Dear colleague,

A long wire of diameter $d$, held at an excess temperature $\Delta T$ in a slow uniform cross flow of speed $U$, loses the heat $q$ per unit length given by
\begin{equation}
q=\pi k\,\Delta T\,\mathrm{Nu},\qquad
\mathrm{Nu}\simeq\frac{2}{\ln(8/\mathrm{Pe})-\gamma},\qquad
\mathrm{Pe}=\frac{Ud}{D}\ll1 .
\end{equation}
Here $k$ is the thermal conductivity of the gas, $D=k/(\rho c_p)$ its thermal diffusivity, $\rho$ its density, $c_p$ its specific heat, and $\gamma$ Euler's constant, 0.5772. The Nusselt number is $\mathrm{Nu}=hd/k$ with $h=q/(\pi d\,\Delta T)$. The six problems below derive this law and apply it to your wire.

The premises are these. The state is steady and two-dimensional, and the gas properties are constant. The gas is unbounded and tends to the ambient temperature $T_\infty$ far away, uniformly in direction. At the surface it has the temperature of the wire. Its velocity is $U\hat{\mathbf x}$ everywhere, right up to the surface, so the wire's disturbance of the flow is left out. Buoyancy, radiation and viscous heating are left out too.

\section*{Problem 1: Remove the wind}

Let $\theta=(T-T_\infty)/\Delta T$, and let $(r,\alpha)$ be polar coordinates about the wire's axis, with $x=r\cos\alpha$. Find the solutions of the heat equation that are even in $\alpha$ and vanish far away.

\textbf{Solution.} The heat equation is $U\partial_x\theta=D\nabla^2\theta$. Put
\begin{equation}
\theta=e^{\kappa x}\varphi,\qquad \kappa=\frac{U}{2D}.
\end{equation}
The two sides of $2\kappa\,\partial_x\theta=\nabla^2\theta$ become
\begin{equation}
2\kappa\,(\partial_x\varphi+\kappa\varphi)
=\nabla^2\varphi+2\kappa\,\partial_x\varphi+\kappa^2\varphi ,
\end{equation}
after division by $e^{\kappa x}$. Hence $\nabla^2\varphi=\kappa^2\varphi$, whose even separated solutions are $K_n(\kappa r)\cos n\alpha$ and $I_n(\kappa r)\cos n\alpha$ with the modified Bessel functions.

The $n$th cosine coefficient of $\varphi=e^{-\kappa x}\theta$ on a circle is at most $2I_0(\kappa r)\max|\theta|$ in magnitude. Since $\max|\theta|\to0$ and $I_n/I_0\to1$ as $r\to\infty$, no $I_n$ term can be present. The $K_n$ terms do vanish far away, because $K_n(\kappa r)\sim\sqrt{\pi/(2\kappa r)}\,e^{-\kappa r}$. The solutions are therefore sums of
\begin{equation}
\theta_n=e^{\kappa r\cos\alpha}K_n(\kappa r)\cos n\alpha,\qquad n=0,1,2,\dots
\end{equation}

\section*{Problem 2: Count the heat in each mode}

Find the heat per unit length that $\theta_n$ carries out through a circle of radius $r$.

\textbf{Solution.} Conduction and advection together give the flux $k\,\Delta T\,(-\nabla\theta+2\kappa\theta\,\hat{\mathbf x})$, because $\rho c_pU=2\kappa k$. With $z=\kappa r$ the outflow, divided by $k\,\Delta T$, is
\begin{equation}
J_n=z\int_0^{2\pi}e^{z\cos\alpha}
\left[\cos\alpha\,K_n(z)-K_n'(z)\right]\cos n\alpha\,d\alpha .
\end{equation}
The integral $\int_0^{2\pi}e^{z\cos\alpha}\cos n\alpha\,d\alpha=2\pi I_n(z)$ and its derivative with respect to $z$ turn this into
\begin{equation}
J_n=2\pi z\left[I_n'(z)K_n(z)-I_n(z)K_n'(z)\right]=2\pi ,
\end{equation}
since the Wronskian in brackets equals $1/z$. Each mode carries the same heat, at every radius.

\section*{Problem 3: Fit the wire}

Impose $\theta=1$ at $r=d/2$ and find $\mathrm{Nu}$ as a series.

\textbf{Solution.} At the surface $z=\kappa d/2=\mathrm{Pe}/4$. The condition there is
\begin{equation}
\varphi=e^{-z\cos\alpha}
=I_0(z)+2\sum_{n=1}^{\infty}(-1)^nI_n(z)\cos n\alpha .
\end{equation}
Matching each cosine fixes the coefficient of $\theta_0$ as $I_0(z)/K_0(z)$ and that of $\theta_n$, for $n\ge1$, as $2(-1)^nI_n(z)/K_n(z)$.

On the surface $\theta$ is constant, so the advective outflow is proportional to $\int_0^{2\pi}\cos\alpha\,d\alpha=0$. The total outflow is thus the heat conducted out of the wire. By Problem 2, $q$ is $2\pi k\,\Delta T$ times the sum of the coefficients, and
\begin{equation}
\mathrm{Nu}=2\left[\frac{I_0(z)}{K_0(z)}
+2\sum_{n=1}^{\infty}(-1)^n\frac{I_n(z)}{K_n(z)}\right],
\qquad z=\frac{\mathrm{Pe}}{4}.
\end{equation}

\section*{Problem 4: Take the slow limit}

Expand the series for $\mathrm{Pe}\to0$, including the first correction.

\textbf{Solution.} Define
\begin{equation}
L=\ln\frac{2}{z}-\gamma=\ln\frac{8}{\mathrm{Pe}}-\gamma .
\end{equation}
The small-argument series of the Bessel functions give
\begin{equation}
\frac{K_0}{I_0}=L+\frac{z^2}{4}+O(z^4),\qquad
\frac{I_1}{K_1}=\frac{z^2}{2}+O\!\left(z^4\ln\frac1z\right),
\end{equation}
while the terms with $n\ge2$ add up to $O(z^4)$. Therefore
\begin{equation}
\mathrm{Nu}=\frac{2}{L}-\frac{\mathrm{Pe}^2}{8}
\left(1+\frac{1}{4L^2}\right)
+O\!\left(\mathrm{Pe}^4\ln\frac{1}{\mathrm{Pe}}\right).
\end{equation}
The first term is the law stated at the head of this letter. Within the uniform-flow model, the constants 8 and $\gamma$ are thus fixed, and the error is of order $\mathrm{Pe}^2$.

The leading logarithm alone is less sensitive to the flow. If the uniform speed is $sU$ instead of $U$, with fixed $s>0$, then $L$ becomes $L-\ln s$. The product $\mathrm{Nu}\,\ln(1/\mathrm{Pe})$ still tends to 2, whereas the constant beside the logarithm changes.

\section*{Problem 5: Compare with King's law}

King's law has the form $\mathrm{Nu}=A+B\sqrt{\mathrm{Pe}}$ with constants $A$ and $B$. Can it represent $\mathrm{Nu}=2/L$?

\textbf{Solution.} Since $dL/d\ln\mathrm{Pe}=-1$, the slope against the square root is
\begin{equation}
\frac{d\,\mathrm{Nu}}{d\sqrt{\mathrm{Pe}}}
=\frac{4}{\sqrt{\mathrm{Pe}}\,L^2}.
\end{equation}
It varies with $\mathrm{Pe}$ and diverges as $\mathrm{Pe}\to0$, so no constant $B$ will do. The intercept differs as well: $2/L$ tends to zero with the speed.

A plot against $\sqrt U$ can nevertheless look straight over a short range. The derivative of $\sqrt{\mathrm{Pe}}\,L^2$ with respect to $\sqrt{\mathrm{Pe}}$ is $L^2-4L$, which vanishes at $L=4$. There the curve has an inflection, at
\begin{equation}
\mathrm{Pe}_*=8\,e^{-4-\gamma},\qquad \mathrm{Nu}_*=\frac12 .
\end{equation}
In numbers, $\mathrm{Pe}_*$ is 0.0823. A straight piece of calibration curve near this point is no evidence for King's law at lower speeds.

For small changes of speed at fixed $\Delta T$, the useful quantity is the logarithmic sensitivity
\begin{equation}
\frac{d\ln q}{d\ln U}=\frac1L=\frac{\mathrm{Nu}}{2}.
\end{equation}

\section*{Problem 6: Your platinum wire in carbon dioxide}

The wire has a diameter of 5 $\mu$m, the flow a speed of 0.05 m/s, and the excess temperature is 50 K. Model the carbon dioxide as a gas with an assumed conductivity of 0.02 W/(m\,K) and an assumed thermal diffusivity of 10 mm$^2$/s. Find the heat loss, its sensitivity to speed, and the error of a King line carried to lower speeds.

\textbf{Solution.} The platinum enters through no material property, because its surface temperature is prescribed. The steps are:
\begin{itemize}
\item The P\'eclet number $Ud/D$ is 0.0250, and $L$ is 5.19.
\item The law $2/L$ gives a Nusselt number of 0.385. The series of Problem 3 gives a value lower by 0.020\,\%.
\item The heat loss $\pi k\,\Delta T\,\mathrm{Nu}$ is 1.21 W/m, which is 1.21 mW for each millimetre of wire.
\item A speed change of 1\,\% changes the heat loss by 0.193\,\%, to first order.
\end{itemize}

To see what the flow premise is worth, take an assumed speed factor $s$ of 0.5. The Nusselt number $2/(L-\ln s)$ is then 0.340, which is 11.8\,\% below the value for the full speed.

Now draw a King line through the law's values at $U$ and $U/4$. Writing $N(U)$ for the Nusselt number at speed $U$, the line predicts at $U/16$
\begin{equation}
N_{\mathrm{King}}=\frac{3N(U/4)-N(U)}{2},
\end{equation}
because $\sqrt U$ halves at each step. This gives 0.263, while the logarithmic law gives 0.251. The King line is too high there by 4.91\,\%, and at zero speed it leaves a spurious intercept $2N(U/4)-N(U)$ of 0.223.

How does the King line go wrong as the speed falls below the two values at which it was matched? The figure shows both Nusselt numbers against the speed $u$ relative to $U$, on a logarithmic axis, with $U$ fixed at 0.05 m/s, the wire diameter at 5 $\mu$m and the diffusivity at 10 mm$^2$/s. Below $U/4$ the King line levels off towards its intercept while the logarithmic law keeps falling, so the gap between them widens.

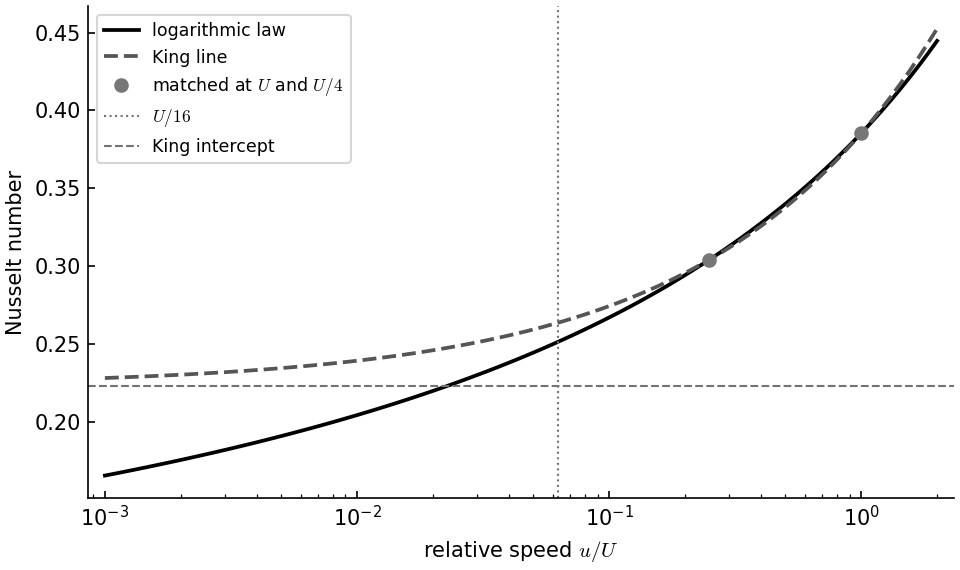

For a calibration within these premises, plot $1/q$ against $\ln U$ at fixed $\Delta T$. The law makes this a straight line,
\begin{equation}
\frac1q=\frac{1}{2\pi k\,\Delta T}
\left[\ln\frac{8D}{d}-\gamma-\ln U\right],
\end{equation}
where $D/d$ and $U$ are expressed in the same unit of speed. Its slope gives $k$, and its intercept then gives $D/d$.